\section*{Maximum loading under a queue-time limit}

\textbf{Premises and notation.} Lots leave copper plating and join the queue of one anneal tool at the same instant. They arrive as a Poisson stream of rate $\lambda$. The tool treats one lot at a time, in order of arrival. Service times are independent of each other and of the arrivals, and exponentially distributed with rate $m$, so the mean service time is $1/m$. The queue has unlimited room, and every lot stays until it has been annealed, even if its window has expired. The utilisation is $u=\lambda/m$ with $0<u<1$, and the queue is in its steady state.

The waiting time $T$ runs from the end of plating to the start of the anneal, so the service time of the lot itself is not part of it. The window is $q$, and a lot is late if $T>q$. The allowed fraction of late lots is $\varepsilon$, with $0<\varepsilon<1$. The product
\begin{equation}
a=mq
\end{equation}
is the window in units of the mean service time. The symbol $W$ denotes the principal branch of the Lambert function, which for $z\ge 0$ is the non-negative solution of $W(z)\exp[W(z)]=z$.

\section*{Problem 1: What an arriving lot finds}

Find the probability $p_n$ that an arriving lot finds $n$ lots at the anneal tool, counting the one in process.

\subsection*{Solution}

In the steady state, the number of lots present steps up from $n$ to $n+1$ as often as it steps down from $n+1$ to $n$. Upward steps occur at the rate $\lambda p_n$ and downward steps at the rate $m p_{n+1}$. Hence
\begin{equation}
\lambda p_n=m p_{n+1},\qquad p_{n+1}=u\,p_n,\qquad p_n=u^n p_0 .
\end{equation}
For $u<1$ the geometric series converges, and the condition that the probabilities add up to 1 gives $p_0=1-u$. Therefore
\begin{equation}
p_n=(1-u)u^n,\qquad n=0,1,2,\dots
\label{eq:pn}
\end{equation}
These are fractions of time. Since the arrivals are Poisson and future arrivals are independent of the present state, arriving lots see the same fractions (the PASTA theorem). Equation \eqref{eq:pn} is thus the distribution found by an arriving lot. In particular, the lot finds the tool busy with probability $1-p_0=u$.

\section*{Problem 2: Waiting behind a known number of lots}

An arriving lot finds $n\ge 1$ lots at the tool. Find the probability $S_n(q)$ that it waits longer than $q$, and the probability density of its waiting time.

\subsection*{Solution}

The lot must wait for $n$ completions. The exponential distribution has no memory, so the remaining service time of the lot in process is again exponential with rate $m$. The waiting time is therefore a sum of $n$ independent exponential times of rate $m$.

Until the new lot starts, the tool is busy without a break, and the completions follow a Poisson process of rate $m$. The new lot is still waiting at time $q$ if fewer than $n$ completions have occurred by then. The Poisson probabilities with mean $a=mq$ give
\begin{equation}
S_n(q)=\exp(-a)\sum_{k=0}^{n-1}\frac{a^k}{k!}.
\label{eq:sn}
\end{equation}

The density is minus the derivative of $S_n(t)$ with respect to $t$. Differentiating the exponential and the powers gives two sums that cancel except for one term:
\begin{equation}
-\frac{dS_n}{dt}
=m\exp(-mt)\left[\sum_{k=0}^{n-1}\frac{(mt)^k}{k!}-\sum_{k=0}^{n-2}\frac{(mt)^k}{k!}\right]
=\frac{m(mt)^{n-1}}{(n-1)!}\exp(-mt).
\end{equation}
For $n=1$ the second sum is empty, and the density reduces to $m\exp(-mt)$.

\section*{Problem 3: The fraction of late lots}

Combine the first two results into the fraction of all lots that wait longer than $q$. Then find the mean waiting time and check it with Little's law.

\subsection*{Solution}

A lot that finds the tool empty starts at once and is not late. The remaining cases are weighted with \eqref{eq:pn}:
\begin{equation}
P(T>q)=\sum_{n=1}^{\infty}(1-u)u^n\exp(-a)\sum_{k=0}^{n-1}\frac{a^k}{k!}.
\end{equation}
All terms are non-negative, so the order of summation may be exchanged. For a fixed $k$, the index $n$ runs from $k+1$ upwards, and
\begin{equation}
\sum_{n=k+1}^{\infty}(1-u)u^n=u^{k+1}.
\end{equation}
The remaining sum is an exponential series:
\begin{equation}
P(T>q)=u\exp(-a)\sum_{k=0}^{\infty}\frac{(au)^k}{k!}
=u\exp[-mq(1-u)].
\label{eq:tail}
\end{equation}
The prefactor $u$ is the probability of having to wait at all. Among the lots that do wait, the waiting time is exponential with rate $m(1-u)=m-\lambda$.

The mean of a non-negative random time is the integral of its tail probability:
\begin{equation}
\langle T\rangle=\int_0^\infty u\exp[-m(1-u)t]\,dt=\frac{u}{m(1-u)}.
\label{eq:mean}
\end{equation}
For the check, the mean number of lots in the queue, without the one in process, is
\begin{equation}
\sum_{n=1}^{\infty}(n-1)(1-u)u^n=\frac{u^2}{1-u}.
\end{equation}
Little's law requires this to equal $\lambda\langle T\rangle$. With $\lambda=um$, equation \eqref{eq:mean} gives $um\cdot u/[m(1-u)]=u^2/(1-u)$, as required.

\section*{Problem 4: The loading limit}

Find the largest utilisation $u^*$ at which the fraction of late lots does not exceed $\varepsilon$. Show that it is unique, and find its limits for very short and very long windows.

\subsection*{Solution}

Let $g(u)=u\exp[-a(1-u)]$ be the late fraction as a function of utilisation. Its derivative is
\begin{equation}
g'(u)=(1+au)\exp[-a(1-u)]>0 .
\end{equation}
The function rises continuously from $g(0)=0$ to $g(1)=1$. It therefore takes the value $\varepsilon$ at one point $u^*$ between 0 and 1, and the condition $g(u)\le\varepsilon$ is equivalent to $u\le u^*$.

To solve $g(u^*)=\varepsilon$, multiply both sides by $a\exp(a)$:
\begin{equation}
(au^*)\exp(au^*)=\varepsilon a\exp(a).
\end{equation}
The left side has the form $y\exp(y)$ with $y=au^*>0$, so $y$ is the principal Lambert function of the right side:
\begin{equation}
u^*=\frac{W\!\left(\varepsilon\,mq\,\exp(mq)\right)}{mq}.
\label{eq:limit}
\end{equation}

For $a\to 0$ the argument of $W$ tends to zero. Since $W(z)/z\to 1$ for $z\to 0$, the limit is $u^*\to\varepsilon$. With a vanishing window every lot that has to wait is late, and the fraction of such lots is $u$.

For long windows, take the logarithm of $g(u^*)=\varepsilon$ and rearrange:
\begin{equation}
1-u^*=\frac{\ln(u^*/\varepsilon)}{a}<\frac{\ln(1/\varepsilon)}{a}.
\label{eq:bound}
\end{equation}
The inequality follows from $u^*<1$. The right side vanishes for $a\to\infty$, so $u^*\to 1$. The same line supplies a lower bound without the Lambert function, $u^*>1-\ln(1/\varepsilon)/a$.

\section*{Problem 5: Which change raises the limit most}

The largest admissible arrival rate is $\lambda^*=mu^*$. Find its relative change for small relative changes of the service rate $m$, the window $q$ and the allowed fraction $\varepsilon$, with the other two held fixed in each case.

\subsection*{Solution}

Start from the logarithmic form $\ln u^*-a(1-u^*)=\ln\varepsilon$. Its differential is
\begin{equation}
\left(\frac{1}{u^*}+a\right)du^*-(1-u^*)\,da=\frac{d\varepsilon}{\varepsilon},
\end{equation}
which gives the two derivatives
\begin{equation}
\frac{\partial u^*}{\partial a}=\frac{u^*(1-u^*)}{1+au^*},\qquad
\varepsilon\frac{\partial u^*}{\partial\varepsilon}=\frac{u^*}{1+au^*}.
\end{equation}
The window enters $\lambda^*$ through $a=mq$ alone, so
\begin{equation}
\frac{\partial\ln\lambda^*}{\partial\ln q}=\frac{a(1-u^*)}{1+au^*},\qquad
\frac{\partial\ln\lambda^*}{\partial\ln\varepsilon}=\frac{1}{1+au^*}.
\label{eq:elq}
\end{equation}
The service rate enters through $a$ and also through the factor $m$ in $\lambda^*=mu^*$. The second dependence adds 1:
\begin{equation}
\frac{\partial\ln\lambda^*}{\partial\ln m}=1+\frac{a(1-u^*)}{1+au^*}=\frac{1+a}{1+au^*}.
\label{eq:elm}
\end{equation}
This exceeds 1 because $u^*<1$. A small relative gain in service rate thus raises the admissible arrival rate by a larger relative amount. It also exceeds both expressions in \eqref{eq:elq}: the first by 1, and the second because $1+a>1$. Among equal small relative changes, the one in service rate has the largest effect.

\section*{Problem 6: The service rate that a given demand requires}

The arrival rate $\lambda$ is now prescribed. Find the smallest service rate $m^*$ that keeps the fraction of late lots at or below $\varepsilon$.

\subsection*{Solution}

Write $b=\lambda q$, so that $u=b/a$. Equation \eqref{eq:tail} becomes
\begin{equation}
P(T>q)=\frac{b}{a}\exp(b-a).
\end{equation}
At fixed $b$ this falls as $a$ rises, from 1 at $a=b$ towards 0 for $a\to\infty$. The value $\varepsilon$ is reached once, and larger service rates satisfy the limit as well. Setting the expression equal to $\varepsilon$ gives $a\exp(a)=b\exp(b)/\varepsilon$, hence
\begin{equation}
m^*=\frac{1}{q}\,W\!\left(\frac{\lambda q\exp(\lambda q)}{\varepsilon}\right).
\label{eq:mreq}
\end{equation}
Since $\varepsilon<1$, the argument exceeds $b\exp(b)$. Therefore $m^*q>b$, which means $m^*>\lambda$, and the steady state exists.

\section*{Problem 7: Copper plating to anneal}

After copper plating, the anneal must start within $q=14400$ s. At most a fraction $\varepsilon=0.01$ of the lots may be late. The model anneal tool has an assumed mean service time of $1/m=1200$ s. A planning day has 86400 s.

(a) Find the largest utilisation and the largest number of lots per day.

(b) Find the mean waiting time at this limit, and the effect of a small change in service rate or window.

(c) Compare the limits for half the window and for twice the window.

(d) A plan loads the tool until the mean waiting time equals the window. Find the fraction of late lots.

(e) The demand is 58 lots per day. Find the late fraction with the present tool and the mean service time that would meet the limit.

\subsection*{Solution}

\textbf{(a)} The window in units of the mean service time is $a=mq=12$. Equation \eqref{eq:limit} gives
\begin{equation}
u^*=0.652.
\end{equation}
The tool could complete 72 lots per day if it never stood idle. The queue-time limit admits a mean of $\lambda^*=46.9$ lots per day. Inserting $u^*$ in \eqref{eq:tail} returns a late fraction of 0.0100, as demanded. The lower bound from \eqref{eq:bound} is 0.616, which lies below $u^*$.

\textbf{(b)} Equation \eqref{eq:mean} gives a mean waiting time of 2250 s. The logarithmic derivatives \eqref{eq:elm} and \eqref{eq:elq} are
\begin{equation}
\frac{\partial\ln\lambda^*}{\partial\ln m}=1.47,\qquad
\frac{\partial\ln\lambda^*}{\partial\ln q}=0.473.
\end{equation}
To first order, a service rate higher by 1 per cent therefore admits 1.47 per cent more lots. A window longer by 1 per cent admits 0.473 per cent more.

\textbf{(c)} With the same tool and the same $\varepsilon$, equation \eqref{eq:limit} gives:

\begin{center}
\begin{tabular}{lccc}
Window & $a$ & $u^*$ & Lots per day \\
\hline
$q/2$ & 6 & 0.390 & 28.1 \\
$q$ & 12 & 0.652 & 46.9 \\
$2q$ & 24 & 0.817 & 58.8
\end{tabular}
\end{center}

Halving the window costs more loading than doubling it gains.

How much loading does a longer window permit? The plot shows $u^*$ from \eqref{eq:limit} against $q$ for three allowed fractions $\varepsilon$, with the mean service time held at 1200 s. Every curve rises with the window and flattens at long windows, and a smaller $\varepsilon$ requires a longer window for the same utilisation.

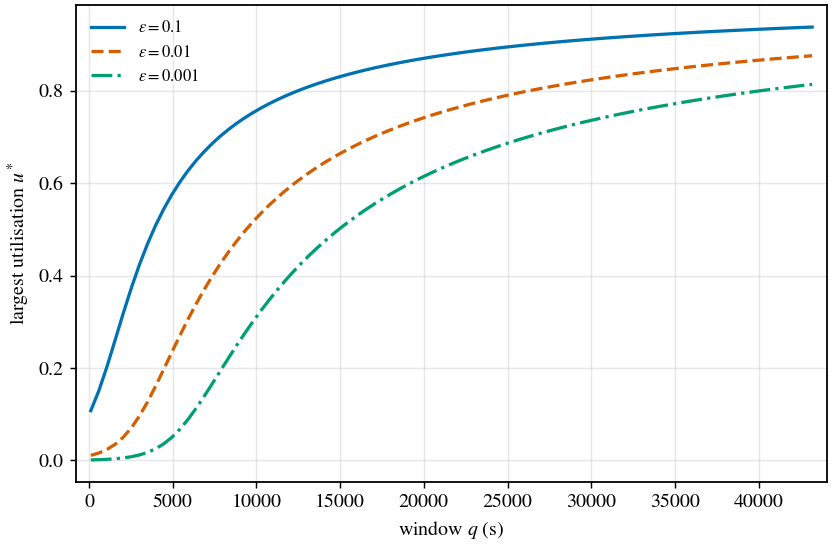

\textbf{(d)} Setting \eqref{eq:mean} equal to $q$ gives $u/(1-u)=a$, so
\begin{equation}
u=\frac{a}{1+a},\qquad a(1-u)=\frac{a}{1+a}=u .
\end{equation}
The late fraction \eqref{eq:tail} then takes the simple form
\begin{equation}
P(T>q)=u\exp(-u).
\end{equation}
Here $u=0.923$, and the late fraction is 0.367. This is 36.7 times the allowed fraction. A mean waiting time equal to the window therefore does not meet the limit.

\textbf{(e)} The demand corresponds to $b=\lambda q=9.67$ and, with the present tool, to a utilisation of $b/a=0.806$. This lies above $u^*$. Equation \eqref{eq:tail} gives a late fraction of 0.0781, or a mean of 4.53 late lots per day.

Equation \eqref{eq:mreq} gives $m^*q=13.9$. The mean service time must therefore be at most
\begin{equation}
\frac{1}{m^*}=1040\ \mathrm{s}.
\end{equation}
At this service time the utilisation is $b/(m^*q)=0.695$, and the late fraction is 0.0100. The model tool meets the demand within the queue-time limit if its mean service time falls by at least 13.7 per cent.